LEAKAGE BENCHMARKING OF AN EXCHANGE-ONLY QUBIT: PROBLEMS AND SOLUTIONS

Model and conventions

A triple-dot qubit in Si/SiGe is modelled as three spins ½, one per dot, each electron staying in one orbital and valley state. Spin operators are dimensionless. The total spin projection S_z = +½ is conserved, which leaves three states, labelled by the dot that holds the down spin:

|d₁⟩ = |↓↑↑⟩, |d₂⟩ = |↑↓↑⟩, |d₃⟩ = |↑↑↓⟩.

The following combinations are used throughout:

|0⟩ = (|d₂⟩ − |d₁⟩)/√2
|1⟩ = (2|d₃⟩ − |d₁⟩ − |d₂⟩)/√6
|q⟩ = (|d₁⟩ + |d₂⟩ + |d₃⟩)/√3

The computational subspace C is spanned by |0⟩ and |1⟩, with projector P_C. The leakage subspace is |q⟩, with projector P_L = |q⟩⟨q|. The symbols σx, σy, σz are the Pauli matrices in the basis |0⟩, |1⟩, and A ⊕ 1 denotes an operator that acts as A on C and as 1 on |q⟩.

A benchmarking sequence consists of m steps. Each step is an ideal random exchange gate followed by an idle window in which noise acts. The noise is drawn afresh in each window from the same distribution, independently of the gates. Its average effect on the density operator is a linear, trace-preserving map E. "Per gate" means per step, window included.

PROBLEM 1. What the exchange gates can do

Exchange between dots i and j has the Hamiltonian J(S_i·S_j − ¼), with J ≥ 0. Show that pulses on the pairs 12 and 23 leave |q⟩ unchanged and generate every unitary on C, including its phase relative to |q⟩.

Solution

Let X_ij swap the spins of dots i and j. Since S_i·S_j = X_ij/2 − ¼, the Hamiltonian is J(X_ij − 1)/2 = −J Π_ij, where Π_ij = (1 − X_ij)/2 projects on the singlet of the pair. A pulse of area θ = ∫J dt/ħ therefore gives

U_ij(θ) = exp(iθ Π_ij) = 1 + (e^{iθ} − 1) Π_ij.

The state |q⟩ is symmetric under every swap, so Π_ij|q⟩ = 0 and the pulse leaves it unchanged. Applying the swaps to |0⟩ and |1⟩ gives, on C,

X₁₂ = −σz, X₂₃ = ½σz + (√3/2)σx.

Hence Π₁₂ = (1 + σz)/2 and Π₂₃ = (1 − ½σz − (√3/2)σx)/2 on C. Their commutator is proportional to σy. Commuting σy with Π₁₂ gives σx, and commuting σx with σy gives σz. Subtracting σz/2 from Π₁₂ leaves half the identity. The generators thus span all Hermitian 2 × 2 matrices, so the pulses generate the connected group U(2) on C. Negative areas are not needed, because U_ij(θ + 2π) = U_ij(θ).

Result: every gate V ⊕ 1 with V in U(2) is available.

PROBLEM 2. The twirl

In each step the gate is drawn uniformly from the eight gates (±σ_a) ⊕ 1, where σ_a is 1, σx, σy or σz. Find the average T(ρ) of the state after such a gate. Define the leakage and return rates that then describe the noise.

Solution

Write ρ as a 2 × 2 block A on C, a number w = ⟨q|ρ|q⟩, and coherences between C and |q⟩. The two signs multiply the coherences by +1 and −1, so these average to zero. In the block A, expand A = a₀1 + a_xσx + a_yσy + a_zσz. Each of σx, σy, σz commutes with two of the four σ_a and anticommutes with the other two. Its coefficient therefore averages to zero, and a₀ = Tr(A)/2 remains:

T(ρ) = p P_C/2 + (1 − p) P_L, with p = Tr(P_C ρ).

After the twirl the state is fixed by the single number p. The noise enters the population dynamics through two probabilities:

L₁ = Tr[P_L E(P_C/2)] (leakage rate per gate)
L₂ = Tr[P_C E(P_L)] (return rate per gate)

PROBLEM 3. Decay and equilibrium

Let p_m be the average population of C after m steps, starting from P₀. Find p_m.

Solution

The gate preserves p and brings the state to the form of Problem 2. The window then removes a fraction L₁ of the population of C and returns a fraction L₂ of the leaked population:

p_{m+1} = (1 − L₁) p_m + L₂ (1 − p_m) = L₂ + (1 − L₁ − L₂) p_m.

For L₁ + L₂ > 0 the fixed point, obtained by setting p_{m+1} = p_m = p∞, is

p∞ = L₂/(L₁ + L₂).

Subtracting the fixed-point equation from the recursion gives p_{m+1} − p∞ = λ(p_m − p∞), with λ = 1 − L₁ − L₂. Iteration from m = 0 yields

p_m = L₂/(L₁ + L₂) + [P₀ − L₂/(L₁ + L₂)] (1 − L₁ − L₂)^m.

For 0 < L₁ + L₂ < 2 one has |λ| < 1, and p_m tends to p∞ whatever P₀ is. For 0 < λ < 1 the deviation from p∞ falls by a factor e in N = −1/ln λ gates.

PROBLEM 4. Separating the two rates through singlet readout

After the m steps, one more random gate from the same set is applied, and dots 1 and 2 are measured at once. The detector reports "singlet" with probability r_S if the pair is a singlet and r_T if it is any triplet, with r_S ≠ r_T. Find the mean signal y_m. State what its decay and its asymptote each determine, for 0 < λ < 1.

Solution

The last gate produces the twirled state with p = p_m. The pair 12 is a singlet in |0⟩ and a triplet in |1⟩ and |q⟩. Since |0⟩ carries half the population of C, the singlet probability is p_m/2, and

y_m = r_T + (r_S − r_T) p_m/2.

The signal is a constant plus a multiple of λ^m. The readout probabilities do not affect λ, which gives the sum

L₁ + L₂ = 1 − λ.

Every pair L₁, L₂ ≥ 0 with this sum has the same decay constant. The asymptote y∞, with known r_S and r_T, gives

p∞ = 2(y∞ − r_T)/(r_S − r_T),

and hence the ratio L₂/L₁ = p∞/(1 − p∞) when L₁ > 0. The two pieces of information together fix both rates:

L₁ = (1 − λ)(1 − p∞), L₂ = (1 − λ) p∞.

PROBLEM 5. Rates from magnetic noise

During a window the exchange is off. The Zeeman splitting of dot j deviates from the common value by δE_j, where spin up has the higher energy. The phases φ_j = ∫δE_j dt/ħ are independent Gaussian variables with mean zero and variance σ². Find L₁, L₂, λ and p∞ for σ > 0.

Solution

Turning spin j down lowers the energy by the splitting of dot j. Up to a common phase, the window therefore acts as D = diag(e^{iφ₁}, e^{iφ₂}, e^{iφ₃}) in the basis |d₁⟩, |d₂⟩, |d₃⟩. The amplitude for |q⟩ to remain in |q⟩ is

⟨q|D|q⟩ = (e^{iφ₁} + e^{iφ₂} + e^{iφ₃})/3.

For fixed phases the return probability is 1 − |⟨q|D|q⟩|². Because D is unitary, Tr(P_L D P_C D†) has this same value. The leakage probability is half of it, since the initial state is P_C/2:

leakage probability = [3 − cos(φ₁ − φ₂) − cos(φ₂ − φ₃) − cos(φ₃ − φ₁)]/9.

Each phase difference is Gaussian with variance 2σ², so each cosine averages to e^{−σ²}. Therefore

L₁ = (1 − e^{−σ²})/3, L₂ = 2(1 − e^{−σ²})/3, λ = e^{−σ²}, p∞ = 2/3.

The equilibrium has equal population in all three states, two of which belong to C.

PROBLEM 6. Application to the triple-dot qubit

The qubit has L₁ = 0.0001 per gate. Take the noise model of Problem 5 and an initial state |0⟩, so that P₀ = 1. The idle window has an assumed length of 100 ns, and δE_j is constant within it. The assumed readout probabilities are r_S = 0.98 and r_T = 0.03.

(a) Find L₂, λ, N and the noise strength.
(b) Find the population of C after 100, 1000 and 10000 gates, and the first m at which it is below 0.99.
(c) Compare with a second model that has the same λ but no return.
(d) Find the signal asymptote, and the value of L₁ that would be inferred from it if the readout were wrongly taken as perfect.

Solution

(a) The model gives L₂ = 2L₁ = 2 × 10⁻⁴, so

λ = 1 − 3L₁ = 0.9997, N = −1/ln λ = 3333 gates.

From λ = e^{−σ²}, the phase spread is σ = √(−ln λ) = 0.0173 rad per window. With φ_j = δE_j τ/ħ, where τ is the window length, the root-mean-square deviation of the Zeeman frequency δE_j/h is σ/(2πτ) = 2.76 × 10⁴ Hz. This is the noise strength of the model.

(b) With P₀ = 1 the population is p_m = 2/3 + λ^m/3:

m = 100: p_m = 0.9901
m = 1000: p_m = 0.9136
m = 10000: p_m = 0.6833

Setting p_m equal to the threshold p_t = 0.99 and solving for m gives

m = ln[(p_t − 2/3)/(1/3)]/ln λ = 101.5.

The population decreases with m, so it is first below the threshold at m = 102.

(c) The second model has L₂ = 0 and L₁ = 1 − λ = 3 × 10⁻⁴, three times the leakage rate of the first. Its population is p_m = λ^m:

m = 100: p_m = 0.9704
m = 1000: p_m = 0.7408
m = 10000: p_m = 0.04976

Both curves have the same N. Their asymptotes, 2/3 and 0, distinguish the models.

The curve with return levels off at 2/3, while the one without return continues towards zero. Plotted is the population p_m of C against the number of gates m for both models, with P₀ = 1 and the same λ = 0.9997.

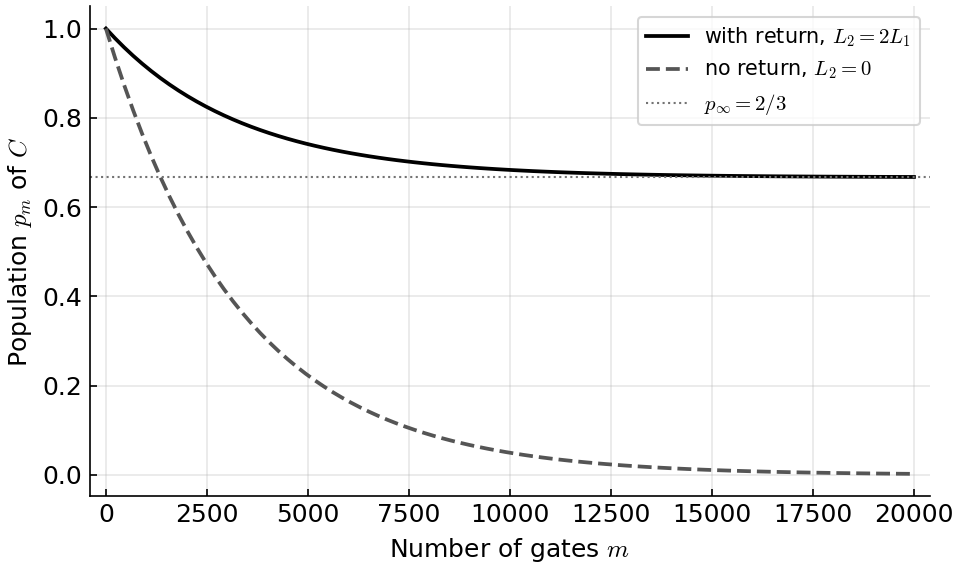

(d) The asymptote is y∞ = r_T + (r_S − r_T)/3 = 0.3467. Perfect readout means r_S = 1 and r_T = 0, for which the inferred equilibrium population would be 2y∞ = 0.6933 instead of 2/3. The inferred leakage rate would be (1 − λ)(1 − 2y∞) = 9.20 × 10⁻⁵ instead of 0.0001. The inferred sum of the rates remains 1 − λ, so the readout error shifts the division between leakage and return and leaves their sum unchanged.